# Cooling power of a silicon two-dimensional electron gas in the Bloch–Grüneisen regime

## Premises and conventions

1. The electrons form a single subband on a (001) plane, with wavevector $\mathbf k$, in-plane mass $m$ and energy $E=\hbar^2k^2/2m$. Two spin states and the two equally populated valleys on the $\pm z$ axis give the degeneracy $g=4$. The density of states per area, with spin and valleys, is $D=gm/2\pi\hbar^2$, and the density is $n=gk_F^2/4\pi$. The states are plane waves; impurity scattering and intervalley transitions are left out.
2. The phonons are those of an infinite, elastically isotropic solid of mass density $\rho$. They have wavevector $\mathbf Q=(\mathbf q,q_z)$, frequency $\omega=s_\lambda Q$ and polarisation $\lambda=l,t$. The angle between $\mathbf Q$ and $z$ is $\theta$, so $q=Q\sin\theta$.
3. Electrons and phonons are each in equilibrium, at temperatures $T_e$ and $T_{ph}$. With $T$ the higher of the two, $k_BT\ll E_F$ and $k_BT\ll 2\hbar s_\lambda k_F$. The sound velocities obey $s_\lambda\ll v_F=\hbar k_F/m$.
4. The layer is thin compared with the thermal phonon wavelength, so the form factor of the subband is 1.
5. Screening, where included, is static and linear, without exchange and correlation, in a uniform medium of dielectric constant $\varepsilon_r$.

The cooling power per area $P$ is positive when energy flows from electrons to phonons.

## Coupling

A displacement field $\mathbf u$ shifts the energy of both valleys by

$$U=\Xi_d\,\nabla\!\cdot\mathbf u+\Xi_u\,\partial_zu_z .$$

One phonon in the volume $V$ has the displacement amplitude $\sqrt{\hbar/2\rho V\omega}$. The squared matrix element is therefore

$$|M_\lambda|^2=\frac{\hbar Q}{2\rho s_\lambda V}\,\Xi_\lambda^2(\theta).$$

For the longitudinal polarisation, $\mathbf e=\mathbf Q/Q$ gives $\Xi_l=\Xi_d+\Xi_u\cos^2\theta$. The transverse polarisation in the plane of $\mathbf Q$ and $z$ has $|e_z|=\sin\theta$ and $\mathbf Q\cdot\mathbf e=0$, which gives $|\Xi_t|=|\Xi_u|\sin\theta\cos\theta$. The other transverse polarisation has $e_z=0$ and does not couple.

## Energy balance

Emission takes an electron from $\mathbf k+\mathbf q$ to $\mathbf k$, and absorption does the reverse. Let $f$ be the Fermi function at $T_e$ and $N(\omega,T)=1/(e^{\hbar\omega/k_BT}-1)$. With $E'=E+\hbar\omega$, the net emission contains

$$f(E')[1-f(E)](N_{ph}+1)-f(E)[1-f(E')]N_{ph},\qquad N_{ph}=N(\omega,T_{ph}).$$

The Fermi function satisfies

$$f(E')[1-f(E)]=N_e\,[f(E)-f(E')],\qquad f(E)[1-f(E')]=(N_e+1)[f(E)-f(E')],$$

where $N_e=N(\omega,T_e)$. The products $N_eN_{ph}$ cancel, and the net emission factor is $[f(E)-f(E')](N_e-N_{ph})$. Fermi's golden rule then gives

$$P=\sum_\lambda V\!\int\!\frac{d^3Q}{(2\pi)^3}\,\hbar\omega\,\frac{2\pi}{\hbar}\,\frac{|M_\lambda|^2}{\epsilon(q)^2}\,S(q,\omega)\,(N_e-N_{ph}),$$

$$S=g\int\!\frac{d^2k}{(2\pi)^2}\,[f(E_k)-f(E_k+\hbar\omega)]\,\delta(E_{\mathbf k+\mathbf q}-E_{\mathbf k}-\hbar\omega).$$

Here $\epsilon=1$ without screening.

## Electronic factor

Let $\varphi$ be the angle between $\mathbf k$ and $\mathbf q$. The argument of the delta function is $\hbar^2kq\cos\varphi/m+\hbar^2q^2/2m-\hbar\omega$. The difference of Fermi functions restricts $k$ to the neighbourhood of $k_F$, because $k_BT\ll E_F$. The recoil term relative to $\hbar v_Fq$ is $q/2k_F$. It vanishes in the Bloch–Grüneisen limit, since the occupation factors restrict $Q$ to the order of $k_BT/\hbar s_\lambda$. For $\omega<v_Fq$,

$$\int_0^{2\pi}\!d\varphi\,\delta(\hbar v_Fq\cos\varphi-\hbar\omega)=\frac{2}{\hbar\sqrt{v_F^2q^2-\omega^2}},$$

because $\cos\varphi$ takes the required value at two angles, each with slope $\hbar v_Fq|\sin\varphi|$. The remaining energy integral is

$$\int dE\,[f(E)-f(E+\hbar\omega)]=\hbar\omega .$$

With $d^2k=(m/\hbar^2)\,dE\,d\varphi$ these two results combine to

$$S=\frac{D}{\pi}\frac{\omega}{\sqrt{v_F^2q^2-\omega^2}}=\frac{D}{\pi}\frac{s_\lambda}{\sqrt{v_F^2\sin^2\theta-s_\lambda^2}} .$$

## Reduction to one integral

Insert $S$ and $|M_\lambda|^2$, and use $d^3Q=2\pi Q^2\sin\theta\,dQ\,d\theta$:

$$P=\sum_\lambda\frac{\hbar Ds_\lambda}{4\pi^2\rho}\int_0^\infty\!dQ\,Q^4(N_e-N_{ph})\int\!\frac{\sin\theta\,d\theta\;\Xi_\lambda^2}{\epsilon^2\sqrt{v_F^2\sin^2\theta-s_\lambda^2}} .$$

The angular integral covers $\sin\theta>s_\lambda/v_F$. Set $\cos\theta=w\sin\psi$ with $w^2=1-s_\lambda^2/v_F^2$. The root becomes $v_Fw\cos\psi$, which cancels the same factor in the differential. For any continuous function $G$,

$$\int\frac{\sin\theta\,d\theta\;G(\cos\theta)}{\sqrt{v_F^2\sin^2\theta-s_\lambda^2}}=\frac1{v_F}\int_{-\pi/2}^{\pi/2}\!G(w\sin\psi)\,d\psi\;\longrightarrow\;\frac{1}{v_F}\int_0^\pi G(\cos\theta)\,d\theta ,$$

where the limit is $s_\lambda/v_F\to0$, that is $w\to1$.

## Without screening

Set $\epsilon=1$ and define $a_\lambda=\pi^{-1}\int_0^\pi\Xi_\lambda^2\,d\theta$. The averages $\langle\cos^2\theta\rangle=1/2$ and $\langle\cos^4\theta\rangle=3/8$ give

$$a_l=\Xi_d^2+\Xi_d\Xi_u+\tfrac38\Xi_u^2,\qquad a_t=\tfrac18\Xi_u^2 .$$

With $x=\hbar s_\lambda Q/k_BT$ and $\int_0^\infty x^4dx/(e^x-1)=4!\,\zeta(5)$,

$$\boxed{P=\Sigma_5\,(T_e^5-T_{ph}^5),\qquad \Sigma_5=\frac{4!\,\zeta(5)}{4\pi}\,\frac{Dk_B^5}{\rho v_F\hbar^4}\sum_\lambda\frac{a_\lambda}{s_\lambda^4}}$$

## With strong static screening

The Coulomb energy of two electrons in the plane has the Fourier transform

$$v(q)=\int\frac{dq_z}{2\pi}\,\frac{e^2}{\varepsilon_0\varepsilon_r(q^2+q_z^2)}=\frac{e^2}{2\varepsilon_0\varepsilon_rq}.$$

A slowly varying total potential energy $U_s$ changes the density by $-DU_s$. Hence $U_s=U-v(q)DU_s$, and

$$U_s=\frac{U}{\epsilon(q)},\qquad \epsilon(q)=1+\frac{q_{TF}}{q},\qquad q_{TF}=\frac{e^2D}{2\varepsilon_0\varepsilon_r}.$$

Both valleys feel the same $U$, so the whole coupling $\Xi_\lambda$ is screened. Strong screening means $q\ll q_{TF}$ for the thermal phonons. Then $\epsilon^{-2}\to Q^2\sin^2\theta/q_{TF}^2$, which adds two powers of $Q$ and a factor $\sin^2\theta$. Define $b_\lambda=\pi^{-1}\int_0^\pi\Xi_\lambda^2\sin^2\theta\,d\theta$. With $\langle\cos^6\theta\rangle=5/16$,

$$b_l=\tfrac12\Xi_d^2+\tfrac14\Xi_d\Xi_u+\tfrac1{16}\Xi_u^2,\qquad b_t=\tfrac1{16}\Xi_u^2 .$$

The phonon integral is now $\int_0^\infty x^6dx/(e^x-1)=6!\,\zeta(7)$, and

$$\boxed{P=\Sigma_7\,(T_e^7-T_{ph}^7),\qquad \Sigma_7=\frac{6!\,\zeta(7)}{4\pi}\,\frac{Dk_B^7}{\rho v_Fq_{TF}^2\hbar^6}\sum_\lambda\frac{b_\lambda}{s_\lambda^6}}$$

## Illustration: a dot reservoir heated by a charge sensor

A model reservoir of area 100 µm² holds 10¹² electrons per cm². Its lattice is at 0.1 K. A nearby charge sensor carries 0.1 nA at a bias of 0.1 mV, and an assumed fraction 0.01 of its power reaches the reservoir electrons. The absorbed heat is $\dot Q_{in}=$ 1.00 × 10⁻¹⁶ W. The electron temperature is taken as uniform, and heat conduction through leads is left out.

The elastic constants of silicon are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated). The isotropic model uses their Voigt averages,

$$\rho s_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}5,\qquad \rho s_t^2=\frac{C_{11}-C_{12}+3C_{44}}5 .$$

With an assumed density of 2300 kg/m³ the velocities are $s_l=$ 9050 m/s and $s_t=$ 5440 m/s. The dielectric constant is 11.7 (compiled value at 300 K, Ioffe Institute), which the model adopts unchanged at low temperature. The other assumed parameters are $m=$ 0.2 $m_e$, $\Xi_d=$ 1 eV, $\Xi_u=$ 10 eV and a root-mean-square layer width $\sigma_z=$ 2 nm.

These inputs give $k_F=$ 0.177 nm⁻¹, $q_{TF}=$ 1.29 nm⁻¹ and

$$\Sigma_7=\;$$ 7.05 × 10⁻⁴ W m⁻² K⁻⁷.

Transverse phonons supply 93.5 % of this coefficient. In the steady state the absorbed heat equals the cooling power times the area $\mathcal A$, so

$$T_e=\left(T_{ph}^7+\frac{\dot Q_{in}}{\mathcal A\,\Sigma_7}\right)^{1/7}.$$

The reservoir electrons settle at **$T_e=$ 0.392 K**. The unscreened law, with $\Sigma_5=$ 0.196 W m⁻² K⁻⁵, would give 0.109 K for the same heat. In this model, screening weakens the cooling and leaves the reservoir hotter.

Equating the absorbed heat to the cooling power times the area gives the electron temperature plotted here against $\dot Q_{in}$ for both laws, with the lattice at 0.1 K, an area of 100 µm² and 10¹² electrons per cm². The screened curve rises from the lattice temperature at a much smaller heat than the unscreened one. At the heat from the sensor, marked by the vertical line, the unscreened electrons are still close to the lattice temperature, while the screened ones are well above it.

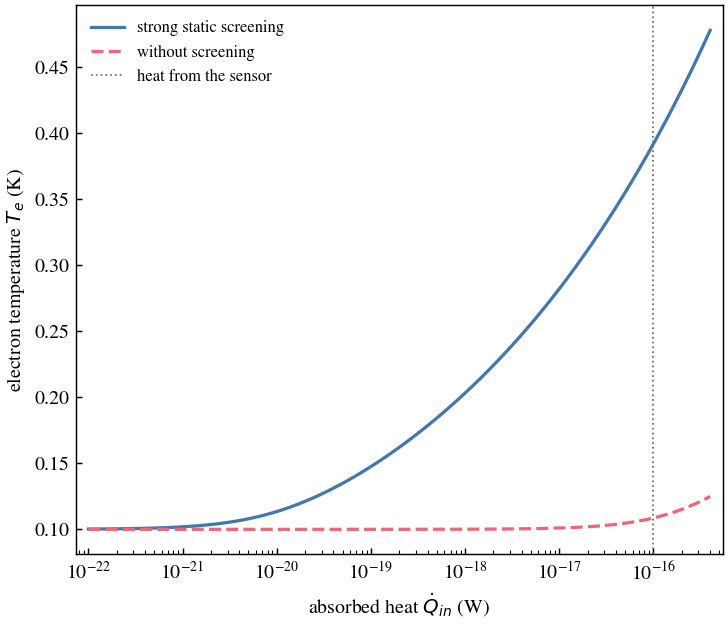

The premises can be checked at the wavevector $Q_*$ where the integrand $x^6/(e^x-1)$ is largest. Setting its derivative to zero gives $x_*=6(1-e^{-x_*})$, hence $x_*=$ 5.98. For the slower, transverse phonons $Q_*=x_*k_BT_e/\hbar s_t$, and the small parameters are

| Premise | Ratio | Value |
|---|---|---|
| Bloch–Grüneisen regime | $Q_*/2k_F$ | 0.159 |
| strong screening | $Q_*/q_{TF}$ | 0.0437 |
| thin layer | $Q_*\sigma_z$ | 0.113 |
| slow sound | $s_l/v_F$ | 0.0883 |
| degeneracy | $k_BT_e/E_F$ | 0.00564 |

Each ratio is below 1/5. The temperature obtained is that of the model with its assumed parameters.